# Where does a chip with exponential leakage settle, and when does it run away?

## Question

I am modelling a fanless mobile chip built from low-threshold-voltage transistors. I write its power as $P=P_d+P_0e^{bu}$, where $u=T-T_a$ is the rise of the chip temperature above ambient, $P_d$ is the switching power and the second term is leakage. The package gives $u=RP$. Since $u$ stands on both sides, I iterate: guess a temperature, compute the power, compute a new temperature, and repeat.

Can this equation be solved in closed form? If it has more than one solution, which one does the chip take, and which one does my iteration find? And how much more load, ambient temperature or thermal resistance can the design stand before there is no solution at all?

## Answer

The outcome is decided by one dimensionless number,

$$z=bRP_0\,e^{bRP_d}.$$

For $z<1/e$ there are two steady states. The cooler one is stable and has the rise

$$u=RP_d-\frac{1}{b}\,W_0(-z),$$

where $W_0$ is the principal branch of the Lambert function. At $z=1/e$ the two states merge at $u=RP_d+1/b$. For $z>1/e$ there is no steady state, and the temperature of the model grows without bound. Stability is a statement about motion in time, so the derivation starts from the time-dependent heat balance.

### 1. Premises

1. **One temperature.** The chip and the parts that warm up with it form one body with a uniform temperature $T$ and a constant heat capacity $C>0$. All the electrical power becomes heat in this body.
2. **Linear cooling.** Heat leaves at the rate $(T-T_a)/R$ to surroundings at a fixed temperature $T_a$. The thermal resistance $R>0$ is constant. The absence of a fan enters through the value of $R$.
3. **Switching power independent of temperature.** The power $P_d\ge 0$ does not depend on $T$. A change of $P_d$ means a change of activity at fixed supply voltage, which leaves the leakage law unchanged.
4. **Exponential leakage.** The leakage power is $P_L=P_{\rm ref}\,e^{b(T-T_{\rm ref})}$, with constants $P_{\rm ref}>0$ and $b>0$ and a fixed reference temperature $T_{\rm ref}$. The low threshold voltage enters through the values of $P_{\rm ref}$ and $b$.

These premises are the range of validity of everything below. In particular, a statement that the temperature diverges is a statement about the equation that follows from them.

With $u=T-T_a$, premise 4 becomes

$$P_L=P_0\,e^{bu},\qquad P_0=P_{\rm ref}\,e^{b(T_a-T_{\rm ref})}. \tag{1}$$

Thus $P_0$ is the leakage of a chip held at ambient temperature, and it changes when the ambient changes. The leakage doubles for each rise of $(\ln 2)/b$.

By conservation of energy, the heat stored per unit time is the power supplied minus the heat removed:

$$C\,\frac{du}{dt}=P_d+P_0\,e^{bu}-\frac{u}{R}. \tag{2}$$

A steady state has $du/dt=0$, which gives your equation,

$$u=RP_d+RP_0\,e^{bu}. \tag{3}$$

### 2. Reduction to one parameter

Without leakage the steady rise would be $RP_d$. Measure the excess over this value in units of $1/b$, and measure time in units of $RC$:

$$y=b\,(u-RP_d),\qquad s=\frac{t}{RC}.$$

Multiply (2) by $bR$. At constant $P_d$ the left side becomes $bRC\,du/dt=dy/ds$. On the right, the first and last terms combine to $bRP_d-bu=-y$. In the leakage term, $bu=bRP_d+y$ gives

$$bRP_0\,e^{bu}=bRP_0\,e^{bRP_d}\,e^{y}=z\,e^{y}.$$

The heat balance is therefore

$$\frac{dy}{ds}=f(y)\equiv z\,e^{y}-y,\qquad z=bRP_0\,e^{bRP_d}>0. \tag{4}$$

The four quantities $b$, $R$, $P_0$ and $P_d$ now appear in the single combination $z$. Its factor $P_0e^{bRP_d}$ is the leakage at the temperature that the switching power would produce by itself. So $z/b$ is the extra rise that this leakage would sustain if it did not grow any further.

To separate the parameter from the variable, take out the positive factor $e^y$:

$$f(y)=e^{y}\,[\,z-g(y)\,],\qquad g(y)=y\,e^{-y}. \tag{5}$$

The chip warms where $g(y)<z$, cools where $g(y)>z$, and is steady where

$$y\,e^{-y}=z. \tag{6}$$

### 3. Counting the steady states

For $y\le 0$ we have $g\le 0<z$, so every solution of (6) is positive. The derivative of $g$ is

$$g'(y)=(1-y)\,e^{-y}.$$

Hence $g$ rises strictly from $g(0)=0$ to its maximum $g(1)=1/e$, and then falls strictly, tending to zero as $y\to\infty$. By the intermediate value theorem and this monotonicity, each level between $0$ and $1/e$ is taken once on the rising side and once on the falling side. There are three cases:

- For $0<z<1/e$ there are two roots, $y_-$ and $y_+$, with $0<y_-<1<y_+$.
- For $z=1/e$ there is one root, $y=1$.
- For $z>1/e$ there is no root.

A steady state therefore exists if and only if

$$\boxed{\,bRP_0\,e^{bRP_d}\le\frac1e\,} \tag{7}$$

The heat capacity does not appear in this condition. It sets the time scale in (4) and has no effect on the positions of the steady states.

### 4. The closed form

The Lambert function is defined by $W(x)\,e^{W(x)}=x$. It has two real branches. The principal branch $W_0$ is defined for $x\ge-1/e$ and takes the values $W_0\ge-1$. The lower branch $W_{-1}$ is defined for $-1/e\le x<0$ and takes the values $W_{-1}\le-1$. They meet at $W_0(-1/e)=W_{-1}(-1/e)=-1$.

Multiplying (6) by $-1$ puts it in the defining form:

$$(-y)\,e^{-y}=-z\quad\Longrightarrow\quad y=-W(-z).$$

The root below 1 has $-y>-1$ and belongs to $W_0$. The root above 1 has $-y<-1$ and belongs to $W_{-1}$. Returning to $u=RP_d+y/b$ gives

$$\boxed{\,u_-=RP_d-\frac1b\,W_0\!\left(-bRP_0\,e^{bRP_d}\right)} \tag{8}$$

and

$$u_+=RP_d-\frac1b\,W_{-1}\!\left(-bRP_0\,e^{bRP_d}\right). \tag{9}$$

Both branches are negative at a negative argument, so both rises exceed $RP_d$.

Equation (6) can also be read as $y_-=z\,e^{y_-}$. Since $0<y_-<1$, it follows that

$$z<y_-<e\,z.$$

Evaluating the leakage once, at the rise $RP_d$, thus underestimates the extra heating by the factor $e^{y_-}$, which lies between 1 and $e$. The same inequality shows that $y_-\to0$ as $P_0\to0$, so (8) goes over into the leakage-free result $u=RP_d$.

### 5. Which state the chip takes

Let $z<1/e$. By (5), the sign of $dy/ds$ is that of $z-g(y)$, and the shape of $g$ found in section 3 gives this table.

| Range | Comparison | Motion |
|---|---|---|
| $y<y_-$ | $g<z$ | the chip warms |
| $y_-<y<y_+$ | $g>z$ | the chip cools |
| $y>y_+$ | $g<z$ | the chip warms |

The function $f$ is smooth, so the solution of (4) through a given initial value is unique. It cannot cross a root of $f$, because the root is itself a solution. Each solution that does not start at a root is therefore monotonic. If it is also bounded, it has a limit, and $f$ must vanish at that limit, since otherwise $y$ would keep moving at a finite rate.

It follows that every initial value below $y_+$ leads to $y_-$. An initial value above $y_+$ gives a rising solution with no root ahead of it, and this solution is unbounded. So **$u_-$ is the stable operating point, and $u_+$ is the unstable boundary of the temperatures from which the chip returns to it.** A chip switched on at ambient temperature starts at $y=-bRP_d\le0$ and warms monotonically towards $u_-$, without overshoot.

For the rate of approach, write $y=y_*+\eta$, where $y_*$ is either root and $\eta$ is small. Using $z\,e^{y_*}=y_*$,

$$f'(y_*)=z\,e^{y_*}-1=y_*-1,$$

so that, to first order in $\eta$,

$$\frac{d\eta}{dt}=-\frac{1-y_*}{RC}\,\eta .$$

A small disturbance grows at $y_+>1$. At $y_-<1$ it decays with the time constant

$$\tau=\frac{RC}{1-y_-}, \tag{10}$$

which is longer than the time constant $RC$ of the same body without leakage.

At $z=1/e$ we have $g(y)<z$ on both sides of the single root $y=1$. The chip approaches this state from below, but any upward displacement grows. Existence of a steady state allows equality in (7), whereas stability requires the strict inequality.

### 6. The root is the gain of the feedback loop

In a steady state (3) gives $u-RP_d=RP_L$, and hence

$$y=bRP_L=R\,\frac{dP_L}{dT}. \tag{11}$$

A temperature change $\delta T$ changes the leakage by $bP_L\,\delta T$ to first order. That extra power sustains a further temperature change $bRP_L\,\delta T=y\,\delta T$. The number $y_-=-W_0(-z)$ is therefore the gain of one trip around the loop from temperature to leakage and back, and the stability condition says that this gain is below 1.

The gain also fixes the response to slow changes. Write the steady state as $T=T_a+RP_d+RP_L(T)$, with $P_L(T)$ from premise 4, and take the differential at fixed $R$:

$$dT=dT_a+R\,dP_d+y_-\,dT .$$

Solving for $dT$ gives

$$\frac{\partial T}{\partial P_d}=\frac{R}{1-y_-},\qquad \frac{\partial T}{\partial T_a}=\frac{1}{1-y_-}. \tag{12}$$

The same factor $1/(1-y_-)$ multiplies the incremental thermal resistance, the response to the ambient and the settling time. It diverges as $y_-\to1$, although the operating temperature stays finite.

### 7. The runaway limit

At $z=1/e$ the root is $y=1$. The definition of $y$ and equation (11) then give the critical rise and the critical leakage:

$$\boxed{\,u_c=RP_d+\frac1b,\qquad P_{L,c}=\frac{1}{bR}\,} \tag{13}$$

Here the parameters are understood to satisfy (7) with equality. In any stable state, leakage adds less than $1/b$ to the temperature and dissipates less than $1/(bR)$.

The leakage share of the total power at the limit is

$$\frac{P_{L,c}}{P_d+P_{L,c}}=\frac{1}{1+bRP_d}.$$

If $bRP_d>1$ there, this share is below one half, and the steady state is lost while leakage is still the smaller part of the power.

**Critical temperature.** Setting $P_0e^{bu_c}=1/(bR)$ and using (1) gives

$$u_c=\frac1b\ln\frac{1}{bRP_0},\qquad T_c=T_a+u_c=T_{\rm ref}+\frac1b\ln\frac{1}{bRP_{\rm ref}}. \tag{14}$$

The temperature $T_c$ depends on neither $T_a$ nor $P_d$. Whether the limit is reached by raising the load or by warming the surroundings, the last steady state has the same chip temperature. Below the limit, with $u_c$ defined by (14), equation (11) reads $y_\pm=e^{b(u_\pm-u_c)}$, so that $u_-<u_c<u_+$.

**Critical switching power.** Equating the expressions for $u_c$ in (13) and (14) gives

$$P_{d,c}=\frac{1}{bR}\left(\ln\frac{1}{bRP_0}-1\right). \tag{15}$$

This is positive when $bRP_0<1/e$. When $bRP_0>1/e$, there is no steady state even with all switching stopped.

Equation (15) can be checked by solving (3) for the switching power that holds the chip at a given rise:

$$P_d(u)=\frac{u}{R}-P_0\,e^{bu}. \tag{16}$$

Its slope, $1/R-bP_0e^{bu}$, is positive below $u_c$ and negative above it. The maximum is $u_c/R-1/(bR)$, which is (15). The rising part of this curve is the stable branch, and the falling part is the unstable one.

If the design imposes a temperature ceiling $T_{\max}<T_c$, the monotonic rise of (16) makes $P_d(T_{\max}-T_a)$ the largest steady switching power that respects it. If $T_{\max}\ge T_c$, every stable state respects the ceiling, and (15) is the binding limit.

**Critical thermal resistance.** At fixed $b$, $P_0$ and $P_d>0$, the parameter $z$ increases strictly with $R$ from zero to infinity, so it equals $1/e$ at one value $R_c$. Multiplying the equality in (7) by $P_d/P_0$ gives

$$(bR_cP_d)\,e^{bR_cP_d}=\frac{P_d}{eP_0}.$$

The right side is positive, so the principal branch supplies the one real solution:

$$R_c=\frac{1}{bP_d}\,W_0\!\left(\frac{P_d}{eP_0}\right). \tag{17}$$

A stable operating point requires $R<R_c$.

### 8. The distance to the limit

Define the margin $m$ as the amount by which $\ln z$ may still grow:

$$m=\ln\frac{1}{ez}=y_--1-\ln y_- . \tag{18}$$

The second form follows from the logarithm of (6), $\ln z=\ln y_--y_-$. From (1) and (4),

$$\ln z=\ln(bRP_{\rm ref})+b\,(T_a-T_{\rm ref})+bRP_d .$$

Suppose that, at fixed $b$ and $R$, the ambient rises by $\Delta T_a$, the switching power rises by $\Delta P_d$, and $P_{\rm ref}$ is multiplied by a factor $k$. The three changes add in $\ln z$, so a stable state survives if and only if

$$b\,\Delta T_a+bR\,\Delta P_d+\ln k<m. \tag{19}$$

Taken one at a time, the allowances are $m/b$ in ambient temperature, $m/(bR)$ in switching power, and a factor $e^m$ in leakage.

The allowance in ambient temperature differs from the distance between the chip temperature and $T_c$. From $y_-=e^{b(u_--u_c)}$, that distance is $-(\ln y_-)/b$, and (18) gives

$$\frac mb=(T_c-T)-\frac{1-y_-}{b}. \tag{20}$$

The ambient may rise by less than $T_c-T$, because the growth of leakage on the way to the limit contributes the remaining $(1-y_-)/b$.

Close to the limit, put $y=1+x$. Both roots satisfy $m=x-\ln(1+x)=x^2/2+O(x^3)$, so

$$y_\pm=1\pm\sqrt{2m}+O(m).$$

As $m\to0$, the two states approach each other as the square root of the margin, and the time constant (10) diverges as $RC/\sqrt{2m}$.

### 9. What your iteration finds

In the variable $y$, the iteration $u^{(n+1)}=RP_d+RP_0e^{bu^{(n)}}$ reads

$$y^{(n+1)}=z\,e^{y^{(n)}},\qquad y^{(n+1)}-y^{(n)}=f\big(y^{(n)}\big).$$

Start from the leakage-free temperature, $y^{(0)}=0$, and let $z<1/e$. If $y^{(n)}<y_-$, then $f(y^{(n)})>0$, so the next iterate is larger. It is also below $y_-$, because $z\,e^{y^{(n)}}<z\,e^{y_-}=y_-$. By induction the sequence is increasing and bounded above by $y_-$. It converges to a fixed point no larger than $y_-$, and that is $y_-$ itself.

The iteration therefore finds the stable state (8). By the mean value theorem, the ratio of successive errors tends to the slope of the map at the fixed point, $z\,e^{y_-}=y_-$, so convergence slows as the loop gain approaches 1. For $z>1/e$ the sequence increases and has no fixed point to converge to. It then diverges, under the same condition as the temperature in (2).

### 10. Beyond the limit

For $z>1/e$ the function $f$ is positive everywhere. Separating variables in (4) gives the time needed to pass from $y_i$ to a higher value $y_f$:

$$t=RC\int_{y_i}^{y_f}\frac{dy}{z\,e^{y}-y}. \tag{21}$$

Since $g\le1/e$, equation (5) gives $f\ge(z-1/e)\,e^y$. Integrating this bound shows that

$$t<RC\,\frac{e^{-y_i}}{z-1/e}$$

for every $y_f$. The temperature of the model thus diverges in a finite time.

For a start at $y_i<1$, that time grows without limit as $z$ comes down to $1/e$. To find how, put $\epsilon=\ln(ez)>0$ and $y=1+x$, so that $f=e^{\epsilon+x}-1-x$, and keep the end points fixed with $x_i<0<x_f$. Substituting $x=\sqrt\epsilon\,\xi$ in (21) gives

$$\sqrt\epsilon\,\frac{t}{RC}=\int_{x_i/\sqrt\epsilon}^{x_f/\sqrt\epsilon}\frac{\epsilon\,d\xi}{e^{\epsilon+\sqrt\epsilon\,\xi}-1-\sqrt\epsilon\,\xi}.$$

As $\epsilon\to0$, the integrand tends to $1/(1+\xi^2/2)$ at each $\xi$. For $x\ge x_i$, Taylor's theorem with remainder gives

$$f=(e^\epsilon-1)\,e^x+(e^x-1-x)\ge e^{x_i}\left(\epsilon+\frac{x^2}{2}\right),$$

so the integrand is bounded by the integrable function $e^{-x_i}/(1+\xi^2/2)$. By dominated convergence the integral tends to $\int_{-\infty}^{\infty}d\xi/(1+\xi^2/2)=\pi\sqrt2$, and

$$t\sim\pi RC\sqrt{\frac{2}{\epsilon}}\qquad(\epsilon\to0). \tag{22}$$

A chip that starts at $y_i<1$ with $z$ just above $1/e$ lingers near $y=1$ for many times $RC$ before it runs away. A nearly flat temperature record of finite length therefore does not prove that a steady state exists.

Finally, consider a temporary overload. The chip sits at $u_-$ under the load $P_d$. The load is stepped to $P_d'>P_{d,c}$, with $z'=bRP_0e^{bRP_d'}$, and is later stepped back. The temperature is continuous at both steps, because the right side of (2) is finite. By section 5, the chip returns to $u_-$ if and only if its rise is still below $u_+$ when the load is restored, where $u_+$ belongs to the original load. From (21), the overload must last less than

$$t_r=RC\int_{b(u_--RP_d')}^{b(u_+-RP_d')}\frac{dy}{z'e^{y}-y}. \tag{23}$$

### 11. Numerical illustration: a low-threshold mobile chip without a fan

Take a model chip with an assumed thermal resistance $R$ = 12 K/W for its fanless enclosure and an assumed heat capacity $C$ = 5 J/K. Represent its low-threshold transistors by an assumed leakage $P_0$ = 0.25 W at ambient temperature and an assumed coefficient $b$ = 0.03 per kelvin, which doubles the leakage every 23.1 K. Let it run with $P_d$ = 3 W at $T_a$ = 300 K. All the following results are those of this model.

**Operating point.** Switching by itself would give a rise $RP_d$ = 36 K. The dimensionless groups are $bRP_d$ = 1.08 and $bRP_0$ = 0.090, so $z$ = 0.265. This is below $1/e$ = 0.368, and a stable state exists. The roots of (6) are $y_-$ = 0.392 and $y_+$ = 2.04, and equations (8), (9) and (11) give:

| State | Rise (K) | Temperature (K) | Leakage (W) | Total power (W) |
|---|---|---|---|---|
| Stable | 49.1 | 349.1 | 1.09 | 4.09 |
| Unstable | 104.1 | 404.1 | 5.67 | 8.67 |

At the stable point leakage adds 13.1 K, whereas one pass of the iteration gives $z/b$ = 8.83 K. The feedback factor $1/(1-y_-)$ is 1.65. It raises the incremental thermal resistance to 19.7 K/W and lengthens the time constant from $RC$ = 60 s to 99 s.

**Limit.** By (14) and (15), the steady state is lost at $T_c$ = 380.3 K, for a switching power of 3.91 W. The critical rise of 80.3 K consists of $RP_{d,c}$ = 46.9 K and $1/b$ = 33.3 K. Leakage is then 2.78 W, which is 41.5 percent of the total and still the smaller part.

The plot below shows the two steady temperatures from (8) and (9) against the switching power, with $R$ = 12 K/W, $P_0$ = 0.25 W, $b$ = 0.03 per kelvin and $T_a$ = 300 K held fixed. As the load grows, the stable temperature bends upward from the leakage-free line, while the unstable temperature, above which the chip runs away, comes down. The two branches meet at $T_c$ when the load reaches $P_{d,c}$ = 3.91 W, and beyond this load there is no steady state.

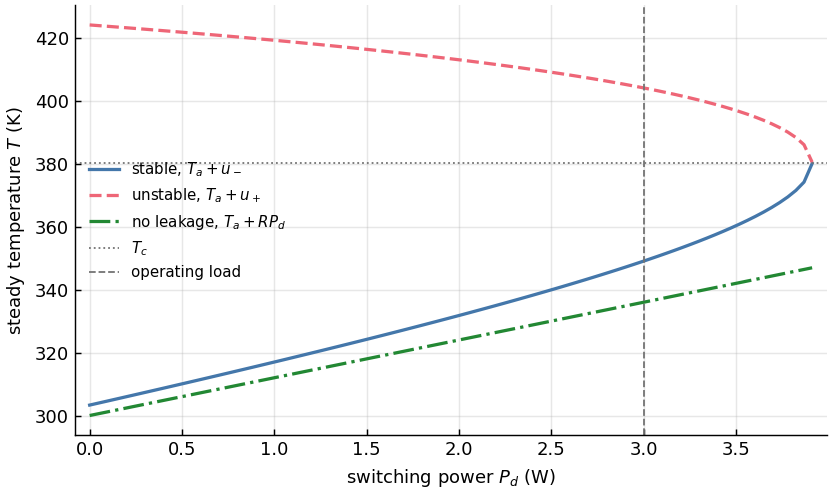

**Margins.** Equation (18) gives $m$ = 0.328. Any one of the following changes brings the chip to the limit:

| Quantity changed | Change that reaches the limit |
|---|---|
| Switching power | an increase of 0.911 W |
| Ambient temperature | an increase of 10.9 K |
| Leakage prefactor, at fixed $b$ | multiplication by 1.39 |
| Thermal resistance | an increase to 14.0 K/W |

The chip runs 31.2 K below $T_c$, yet an ambient warmer by 10.9 K uses up the whole margin, in agreement with (20). A design ceiling of 360 K lies below $T_c$, so (16) applies and restricts the steady switching power to 3.49 W.

**Overload.** Steps from the operating point to 4 W and to 5 W both exceed $P_{d,c}$. By (23), the chip reaches the unstable temperature of 404.1 K after 1212 s under the smaller overload and after 204 s under the larger one. If the load returns to 3 W before that time, the chip cools back to 349.1 K. If it returns later, the temperature keeps rising, although the original load has a stable operating point.